# Each pair of walls costs a power of depth

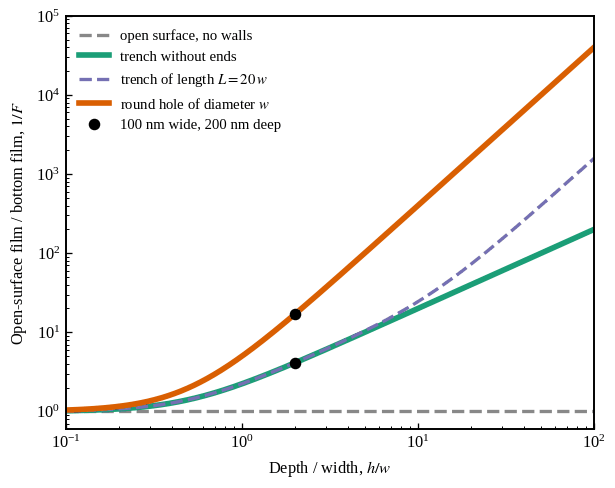

Atoms arrive from all directions above a wafer (a cosine source), fly straight and stick where they first land. The film at the centre of a cavity's floor then depends on how much sky that point sees. Let $F$ be its thickness relative to film on the open surface, for a film too thin to alter the cavity. The grey line is the full sky: $1/F=1$.

## Closing the sky

Two long walls narrow the sky in one direction, to a half-angle $a$ with $\tan a=w/(2h)$, for width $w$ and depth $h$. This gives $F=\sin a$. Deep down, $F$ falls as $w/h$, so teal climbs one decade per decade of depth.

A round wall narrows the sky in both directions: $F=\sin^2 a$. Orange is therefore teal squared. Read the lower black dot, square it, and you land on the upper one.

## When length runs out

The dashed trench follows teal until its depth becomes comparable with its half-length, $10w$. Then its ends close the second direction too, and it turns upward to run almost parallel to orange. From so deep, only the mouth's area matters. The remaining gap is the ratio of the two mouth areas, $20w^2/(\pi w^2/4)\approx25$, which you can check at the right edge.